Appendix: Least-loss frequency of a thin substrate-integrated waveguide

A substrate-integrated waveguide of width a and height b, with b much smaller than a, has its least broad-wall loss in the TE10 mode at f = √3 f_c, where f_c is the cut-off frequency. The attenuation constant there is √(3/2) R_s/(bη), with R_s the surface resistance at that same frequency and η the wave impedance of the dielectric. The derivation below also gives the shifts caused by side-wall and dielectric loss.

1. Premises and conventions

(a) The guide fills 0 ≤ x ≤ a, 0 ≤ y ≤ b, and the wave travels along +z. The two rows of vias are replaced by solid metal walls at x = 0 and x = a. The width a is thus the equivalent width, the one that gives the solid-wall guide the same cut-off frequency. Leakage between the vias is set to zero.

(b) The dielectric is non-magnetic, with real permittivity ε = ε_r ε₀ independent of frequency. Its loss is left out until section 7.

(c) All walls are smooth, are made of one metal of conductivity σ, obey Ohm's law locally, and are much thicker than the skin depth. The displacement current in the metal is neglected against the conduction current.

(d) Losses are treated to first order: the dissipated power is computed from the fields of the lossless guide, at a fixed frequency above cut-off.

(e) Phasors are peak values with time factor exp(iωt), ω = 2πf. The attenuation constant α refers to amplitude, so the carried power falls as exp(−2αz).

The abbreviations are k = ω√(μ₀ε), η = √(μ₀/ε), r = f/f_c and q = √(1 − 1/r²). They imply ωμ₀ = kη and ωε = k/η.

2. Surface resistance

Let s be the depth into the metal and H_t the tangential magnetic field at its surface. Under premise (c), Maxwell's equations give

d²H/ds² = iωμ₀σ H.

The solution that decays into the metal is

H = H_t exp[−(1 + i)s/δ], with δ = √(2/(ωμ₀σ)),

because (1 + i)²/δ² = 2i/δ² = iωμ₀σ. The current density has magnitude |dH/ds|, hence

|J|² = (2/δ²)|H_t|² exp(−2s/δ).

The mean dissipated power per wall area is

∫₀^∞ |J|²/(2σ) ds = |H_t|²/(2σδ) = ½R_s|H_t|²,

where

R_s = 1/(σδ) = √(πfμ₀/σ).

At fixed σ, therefore, R_s is proportional to √f.

3. Fields and carried power

Take the electric field of the TE10 mode as

E_y = E₀ sin(πx/a) exp(−iβz), E_x = E_z = 0.

It vanishes at x = 0 and x = a, where it is tangential to the walls, and it is normal to the broad walls. The boundary conditions of the lossless guide are thus met. Faraday's law, ∇×E = −iωμ₀H, gives

H_x = −(β/(ωμ₀)) E_y,
H_z = i(π/(ωμ₀a)) E₀ cos(πx/a) exp(−iβz),
H_y = 0.

The y component of Ampère's law, ∂H_x/∂z − ∂H_z/∂x = iωεE_y, then requires

β² + (π/a)² = k².

Cut-off is the frequency at which β = 0, so that k = π/a and

f_c = 1/(2a√(μ₀ε)) = c/(2a√ε_r).

Since k is proportional to f, π/(ka) = f_c/f = 1/r. Hence β = kq, and the magnetic amplitudes become

|H_x| = (q/η)|E₀| sin(πx/a),
|H_z| = (1/(rη))|E₀| |cos(πx/a)|.

The mean power through the cross-section is

P = −½ Re ∫∫ E_y H_x* dx dy = (q b/(2η))|E₀|² ∫₀^a sin²(πx/a) dx = q a b|E₀|²/(4η).

4. Wall loss and attenuation

Both H_x and H_z are tangential to the broad walls y = 0 and y = b. The power lost per unit length in the two broad walls is

W_b = 2 · ½R_s ∫₀^a (|H_x|² + |H_z|²) dx
= (R_s|E₀|²/η²) ∫₀^a [q² sin²(πx/a) + (1/r²) cos²(πx/a)] dx.

Each squared trigonometric function integrates to a/2, and q² + 1/r² = 1. Thus

W_b = R_s a|E₀|²/(2η²).

On the side walls H_x = 0 and |H_z| = |E₀|/(rη). The two side walls, each of height b, dissipate

W_s = 2 · ½R_s b|E₀|²/(r²η²) = R_s b|E₀|²/(r²η²).

Energy conservation gives dP/dz = −(W_b + W_s), while premise (e) gives dP/dz = −2αP. Therefore α = (W_b + W_s)/(2P), or

α = [R_s/(bηq)] [1 + (2b/a)/r²].

The second term in the bracket is the side-wall loss divided by the broad-wall loss. Above cut-off it is smaller than 2b/a, so it tends to zero as b/a → 0. In this thin-guide limit

α = R_s/(bη√(1 − (f_c/f)²)).

5. The minimum in frequency

Hold a, b, ε and σ fixed and vary f. With R_s(f) = R_s(f_c)√r and q = √(r² − 1)/r, the thin-guide attenuation is

α = [R_s(f_c)/(bη)] G(r), G(r) = r^(3/2)/√(r² − 1).

Its logarithmic derivative is

G′/G = 3/(2r) − r/(r² − 1) = (r² − 3)/(2r(r² − 1)).

For r > 1 the denominator is positive. G falls for 1 < r < √3 and rises for r > √3, so its least value above cut-off is at

f₀ = √3 f_c.

At this point q = √(2/3), which gives

α_min = √(3/2) R_s(f₀)/(bη).

Here R_s is taken at f₀. Referred to cut-off, R_s(f₀) = 3^(1/4) R_s(f_c), and the same minimum reads

α_min = (3^(3/4)/√2) R_s(f_c)/(bη).

The minimum lies in the single-mode band. The TE20 mode has cut-off 2f_c, and for b < a/2 every mode that varies along y has a cut-off of at least (a/b)f_c > 2f_c. Since √3 < 2, none of these modes propagates at f₀.

The curvature follows from differentiating G′/G once more. At r = √3 the numerator r² − 3 vanishes, so the derivative is 2r/(2r(r² − 1)) = 1/2. With Δf = f − f₀ and Δr = √3 Δf/f₀, the expansion to second order is

ln(α/α_min) = ¼(Δr)² = ¾(Δf/f₀)².

The condition f = √3 f_c locates the minimum along the frequency axis of a given guide. It is not the condition for the best width at a given frequency. At fixed f and b, a larger a lowers f_c, raises q and so lowers α = R_s/(bηq) monotonically.

6. Shift by the side walls

Let κ = 2b/a, with 0 < κ ≤ 1. Keeping the side-wall term replaces G by

G_s(r) = r^(3/2)(1 + κ/r²)/√(r² − 1).

The added factor contributes −2κ/(r(r² + κ)) to the logarithmic derivative. Over a common denominator,

G_s′/G_s = [r⁴ − 3(1 + κ)r² + κ]/[2r(r² − 1)(r² + κ)].

As a quadratic in r², the numerator equals −2(1 + κ) at r² = 1, which is negative, and its leading coefficient is positive. It therefore has one root above r² = 1, where G_s passes from falling to rising:

r_s² = ½[3(1 + κ) + √(9(1 + κ)² − 4κ)].

For κ → 0 this returns r_s² = 3. At r² = 3 the numerator equals −8κ < 0, so r_s > √3: side-wall loss moves the minimum upward. To first order in κ, r_s² = 3 + 8κ/3.

7. Shift by dielectric loss

Let the dielectric have a small loss tangent tan δ_d independent of frequency. The power it dissipates per unit length is

W_d = ½ωε tan δ_d ∫∫ |E_y|² dx dy = ωε tan δ_d a b|E₀|²/4.

Dividing by 2P and using ωε = k/η gives

α_d = W_d/(2P) = k tan δ_d/(2q).

Since k = (π/a)r, this contribution is

α_d = (π tan δ_d/(2a)) D(r), D(r) = r²/√(r² − 1).

From D′/D = (r² − 2)/(r(r² − 1)), the dielectric loss by itself is least at r = √2. The total attenuation is

α_tot = [R_s(f_c)/(bη)] [G_s(r) + ρD(r)],
ρ = π tan δ_d bη/(2a R_s(f_c)).

Differentiating the second bracket gives

d(G_s + ρD)/dr = √r N(r)/(2(r² − 1)^(3/2)),
N(r) = r² − 3(1 + κ) + κ/r² + 2ρ√r(r² − 2).

The derivative of N is

N′(r) = 2r − 2κ/r³ + ρ(5r² − 2)/√r.

For r > 1 and κ ≤ 1 it is positive, so N has at most one zero. At r = √2 the ρ term vanishes and N = −1 − 5κ/2 < 0. At r = r_s the terms without ρ add to zero and N = 2ρ√r_s(r_s² − 2) > 0. The total loss therefore has one minimum above cut-off, and it lies between √2 f_c and r_s f_c.

8. Numerical illustration

Consider a model guide in a silica-like substrate of height b = 200 µm, designed so that the thin-guide minimum falls at f₀ = 90 GHz. The assumed parameters are relative permittivity ε_r = 3.8, wall conductivity σ = 4 × 10⁷ S/m and loss tangent tan δ_d = 0.001. The results belong to this model.

The design condition fixes the cut-off frequency and the equivalent width:

f_c = f₀/√3 = 52.0 GHz,
a = c/(2f_c√ε_r) = 1.48 mm.

The height ratio is b/a = 0.135, so κ = 0.270. At f₀ the surface resistance is R_s = 0.0942 Ω, the skin depth is δ = 0.265 µm, and the wave impedance is η = 193 Ω. The thin-guide result is then

α_min = √(3/2) R_s/(bη) = 2.99 Np/m.

One neper is 20 log₁₀ e = 8.69 dB, so this equals 0.259 dB/cm.

The same guide, with the further loss terms added in turn, gives:

Broad walls:
minimum at 90 GHz; loss at the minimum 0.259 dB/cm.

Broad and side walls:
minimum at 100 GHz; loss at the minimum 0.2804 dB/cm; loss at 90 GHz 0.2828 dB/cm.

All walls and dielectric:
minimum at 85.3 GHz; loss at the minimum 0.4769 dB/cm; loss at 90 GHz 0.4783 dB/cm.

In this model the side walls raise the least-loss frequency above the design value, and the assumed dielectric loss brings it below that value. All three minima lie below the TE20 cut-off, 2f_c = 104 GHz. At f₀ the ratio of total attenuation to phase constant is α_tot/β = 0.00183, which is consistent with the first-order treatment of loss.

How sharply does the attenuation single out a least-loss frequency as the side walls and the dielectric are added? The three attenuations are plotted against frequency within the single-mode band, with b = 200 µm, a = 1.48 mm, ε_r = 3.8, σ = 4 × 10⁷ S/m and, for the total, tan δ_d = 0.001 held fixed. Each curve climbs steeply towards cut-off but is nearly flat around its marked minimum, so the minimum shifts visibly in frequency while the loss at f₀ stays close to the least value on each curve.

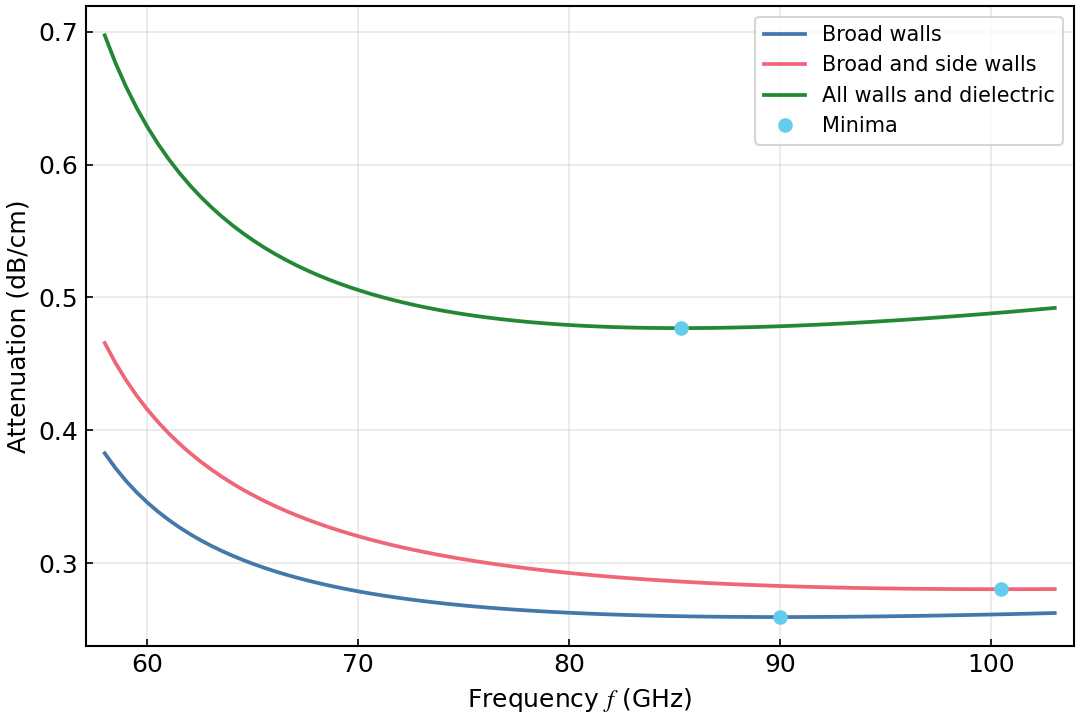

